Inferring coupling, random field and dipole moment of a dipolar-glass capacitor from its splitting temperatures

1. The task

A thin-film capacitor has K1−xLixTaO3 of fixed composition x as its dielectric. Two curves of polarisation against temperature are taken at the same bias V. For the field-cooled curve the bias is on during cooling. For the zero-field-cooled curve the film is cooled without bias, the bias is then applied, and the polarisation is recorded on warming. The temperature below which the two curves differ is the splitting temperature T(V).

The following readings are made for this exercise and rounded as data are. The film thickness is d = 200 nm with a standard error of 4 nm. Each temperature has an independent standard error of σ = 0.05 K.

Reading 0: V0 = 0.05 V, T0 = 56.85 K
Reading 1: V1 = 0.20 V, T1 = 55.55 K
Reading 2: V2 = 0.50 V, T2 = 52.75 K
Reading 3: V3 = 0.35 V, T3 = 54.10 K

Readings 0, 1 and 2 serve to find three unknowns: the strength J of the random coupling between dipoles, the variance Δ of the random local fields, and the dipole moment p. Reading 3 is held back as a check.

2. The model

Each Li ion is modelled as a dipole with two orientations, S = +1 and S = −1, along the applied field. Its energy in a uniform field E = V/d is −pES. Three further premises define the model:

• Every pair of dipoles is coupled by −J_ij S_i S_j, where the J_ij are independent Gaussian numbers with mean zero and variance J²/N for N dipoles, and N is large.
• Every dipole feels a static random field, written as an energy, which is Gaussian with mean zero and variance Δ.
• The splitting temperature is identified with the temperature at which the replica-symmetric state of this model becomes unstable.

J and pE are energies, Δ is an energy squared, k is Boltzmann's constant and β = 1/(kT).

In the replica-symmetric state the local field at a dipole is

x = pE + z √(J²q + Δ),   (1)

where z is a Gaussian number with mean 0 and variance 1. The mean orientation of that dipole is tanh(βx). The glass order parameter q is the mean square orientation,

q = ⟨tanh²(βx)⟩,   (2)

and ⟨ ⟩ is the average over z.

3. Where the symmetric state fails

Add to every dipole a small extra random field with mean zero and variance v. A dipole responds to a change of its local field with the susceptibility d tanh(βx)/dx = β sech²(βx). The responses of the other dipoles act back through the couplings. In this infinite-range model the returned field is the sum of many independent contributions, and its variance is J² times the mean square response. The total variance v′ of the local field change therefore obeys

v′ = v + β²J²⟨sech⁴(βx)⟩ v′, so that v′ = v / (1 − β²J²⟨sech⁴(βx)⟩).

On cooling, the response diverges when the denominator reaches zero. This is the de Almeida–Thouless condition:

β²J²⟨sech⁴(βx)⟩ = 1.   (3)

Equations (1) to (3) together fix the line T(E) for given J, Δ and p.

4. A formula that can be inverted

Define t = kT/J and τ = 1 − t, the fractional distance below J/k. Write y = βx = a + sz, with a = pE/(kT) and s² = (J²q + Δ)/(kT)². The mean square of y is u = a² + s². Multiplying u by t² gives

t²u = q + H, with H = [(pE)² + Δ]/J².   (4)

For weak fields u is small, and the averages can be expanded. The mean fourth power is ⟨y⁴⟩ = 3u² − 2a⁴. Since a² is at most of order H, and H turns out to be of order τ³, the term in a⁴ is of order τ⁶ and drops out at the orders kept here. The same holds for the higher moments, so that ⟨y⁶⟩ = 15u³ and ⟨y⁸⟩ = 105u⁴. With the Taylor series of tanh² and sech⁴,

q = u − 2u² + (17/3)u³ − (62/3)u⁴ + …
t² = ⟨sech⁴ y⟩ = 1 − 2u + 7u² − (94/3)u³ + …

The second line is condition (3). Inserting both lines into H = t²u − q cancels the terms in u and u²:

H = (4/3)u³ − (32/3)u⁴ + …

Taking the square root of the series for t² gives τ = u − 3u² + (38/3)u³ + …, and its inverse is

u = τ + 3τ² + (16/3)τ³ + …   (5)

Substitution yields

[(pE)² + Δ]/J² = G(τ) + …, with G(τ) = (4/3)τ³(1 + τ).   (6)

To leading order this is the weak-field law

(1 − kT/J)³ = (3/4)[(pE)² + Δ]/J².

The uniform field and the random field enter as one sum of squares. A reading at a single bias therefore cannot tell them apart; the dependence on bias can.

5. First pass: eliminate p and Δ

Let θ = J/k and τi = 1 − Ti/θ. Equation (6), applied to readings 0, 1 and 2, says that G(τi) is a linear function of Vi². Three points of a straight line satisfy

W0 G(τ0) + W1 G(τ1) + W2 G(τ2) = 0,   (7)

W0 = (V2² − V1²)/V2²,  W1 = (V0² − V2²)/V2²,  W2 = (V1² − V0²)/V2².

The weights remove Δ because they sum to zero, and they remove p because the sum of Wi Vi² is zero as well. Equation (7) contains θ as its one unknown. Since (pE)² + Δ is positive, θ must exceed T0. Between θ = T0 and θ = (6/5)T0 the left side changes sign, and the root there gives a first value J = 5.15 meV.

The slope of the line gives the moment:

p = J d √{[G(τ2) − G(τ0)]/(V2² − V0²)},   (8)

which is 4.7 D in this pass.

6. Second pass: restore the full line

Equation (6) is a truncated series. Its remainder can be computed from the integrals, without a further expansion.

For each reading take ai = pVi/(d kTi) with the first-pass p, take ui from (5) with the first-pass τi, and set si² = ui − ai². With y = ai + si z, compute the two averages ⟨sech⁴ y⟩ and ⟨tanh² y⟩ by numerical integration. Then

ti* = √⟨sech⁴ y⟩ and Hi* = ti*² ui − ⟨tanh² y⟩

are the reduced temperature and the reduced field strength of a point that satisfies (1) to (3) without any expansion. The ratio

κi = Hi*/G(1 − ti*)

measures how far the truncated formula is from the full line near reading i. The results are κ0 = 1.007, κ1 = 1.014 and κ2 = 1.033.

Now replace G(τi) by Hi = κi G(τi) in (7) and (8) and solve again. The random-field variance is the intercept of the line:

Δ = J² (V2² H0 − V0² H2)/(V2² − V0²).   (9)

The second pass gives

J = 5.16 meV, or J/k = 59.9 K,
√Δ = 0.066 meV,
p = 4.9 D.

The change in J between the passes is smaller than the standard error found below. Recomputing κ2 with the second-pass parameters changes it by less than 1/300 of its value.

7. How reading errors carry through

Hold the κi fixed and let the temperatures change by small amounts dTi. With gi = κi G′(τi) and G′(τ) = 4τ² + (16/3)τ³, the definition τi = 1 − Ti/θ gives

dHi = (gi/θ)(Ti dθ/θ − dTi).   (10)

The weighted sum of the Hi must stay zero. Setting the sum of Wi dHi to zero and solving for dθ gives

dθ = A0 dT0 + A1 dT1 + A2 dT2,
Ai = θ Wi gi / (W0 g0 T0 + W1 g1 T1 + W2 g2 T2).   (11)

These coefficients obey A0T0 + A1T1 + A2T2 = θ. This is a useful check on a spreadsheet: if all temperatures are scaled by a common factor, θ must scale by that factor too.

For the present readings

A0 = -2.6,  A1 = 6.4,  A2 = -2.8.

An error of 1 mK in T1 thus moves J/k by 6.4 mK. The amplification arises because the three terms in the denominator of (11) have different signs and partly cancel.

Independent errors add in quadrature, so the standard error of J is

σ_J = kσ √(A0² + A1² + A2²) = 0.032 meV.

For the other two parameters, differentiate the logarithms of (8) and (9):

dp/p = dθ/θ + (dH2 − dH0)/[2(H2 − H0)] + dd/d,   (12)

d√Δ/√Δ = dθ/θ + (V2² dH0 − V0² dH2)/[2(V2² H0 − V0² H2)].   (13)

Here dd is the error of the thickness. Insert (10) for each dHi and then (11) for dθ. Each right side becomes a sum of coefficients times dT0, dT1 and dT2, and in (12) the thickness term is added. Squaring the coefficients, multiplying by σ² and summing gives the variance due to the temperatures. The thickness adds its own squared relative error to the variance of p.

The inferred parameters with their standard errors are

J = 5.16 ± 0.03 meV, a relative error of 0.62 %,
p = 4.9 ± 0.38 D, a relative error of 7.7 %,
√Δ = 0.066 ± 0.014 meV, a relative error of 21 %.

The relative error of √Δ is larger than that of J for the following reason. J/k is a temperature close to the readings. The random field depends on the small difference between J/k and T0, so an error of J that is small compared with J is a much larger fraction of that difference.

The errors of the three parameters are linked. An upward error in T1 raises J, p and √Δ together, because its coefficient is positive in all three expressions. The three error bars must therefore not be treated as independent when the parameters are used jointly.

A wrong thickness, or a wrong scale factor common to all bias voltages, changes p alone. J and Δ depend on the voltages through their ratios.

8. Which reading to repeat

Reading 1 contributes 74 % of the variance of J. Suppose that four independent readings are averaged at V1, while readings 0 and 2 stay as they are. The term A1² is then divided by 4, and σ_J falls from 0.032 meV to 0.021 meV.

9. Check with the reading held back

The fitted line predicts at bias V3

H3 = Δ/J² + [pV3/(dJ)]².

A factor κ3 is obtained as in section 6, with the first-pass parameters and the temperature T3. Solving κ3 G(τ) = H3 for τ gives a predicted splitting temperature of 54.09 K. The reading is 54.10 K. The difference is smaller than the standard error σ of one reading, so reading 3 gives no reason to reject the straight line in V².

10. Why a power-law fit to the shift misleads

Suppose the analysis had started from a fit of the form "shift proportional to E^(2/3)". The leading law shows what that fit assumes. Define R = (pE)²/Δ. The distance from J/k,

J/k − T(E), is proportional to (1 + R)^(1/3),

and it follows E^(2/3) when R is much larger than 1. The temperature J/k, however, is not a splitting temperature of this film. With a random field present, the line ends at zero bias at a lower temperature Tz. Measured from there,

Tz − T(E) is proportional to (1 + R)^(1/3) − 1.

The local exponent of this shift, d ln(Tz − T)/d ln E, is

n(R) = (2/3) R (1 + R)^(−2/3) / [(1 + R)^(1/3) − 1].

It tends to 2 for small R and to 2/3 for large R.

For this film the inferred Δ and κ0 give Tz = 56.99 K. The shifts from Tz at V1 and V2 then yield an apparent exponent of 1.2, which lies between the two limits. At V2 the ratio R is 15, and even there the leading law gives a local exponent n = 1.0, still above 2/3.

The line with the inferred random field flattens towards Tz at low bias and passes close to all four readings, whereas the line without a random field climbs steeply towards J/k. Both are plotted against V from κ3 G(τ) = [(pE)² + Δ]/J², with √Δ = 0.066 meV in the first and Δ = 0 in the second. Held fixed are J = 5.16 meV, p = 4.9 D, d = 200 nm and the factor κ3 of section 9.

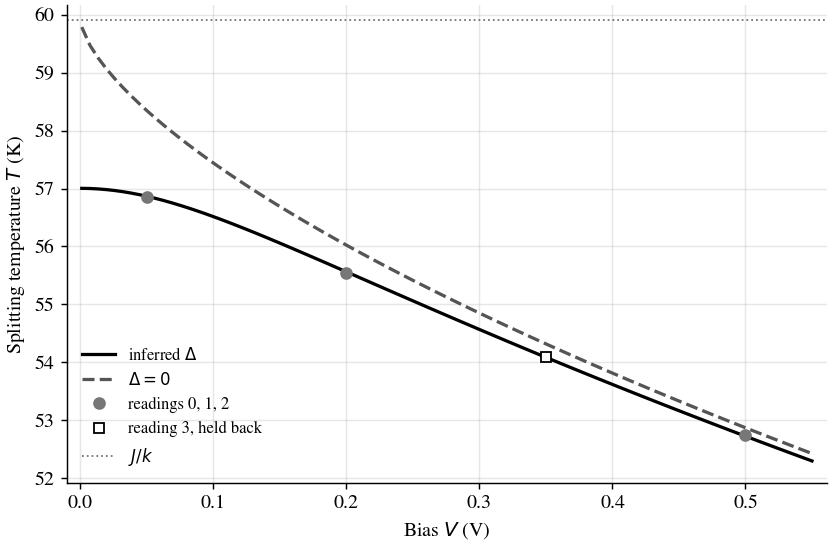

An intermediate exponent is therefore compatible with the model. The remedy is to fit the sum (pE)² + Δ and to leave J free, as equations (7) to (9) do.

11. The procedure in brief

1. Record splitting temperatures at three or more nonzero biases.
2. Solve (7) for J/k, starting above the highest splitting temperature.
3. Obtain p from the slope (8), compute the factors κi from the integrals, and solve (7) and (8) again with Hi in place of G(τi).
4. Obtain Δ from the intercept (9).
5. Compute the coefficients (11), then propagate the errors with (10), (12) and (13).
6. Predict a reading that was not used in the fit and compare.

The inferred values hold under the premises of section 2: two-state dipoles, infinite-range Gaussian couplings with mean zero, static Gaussian random fields, a uniform field V/d, and a splitting temperature that marks the instability (3).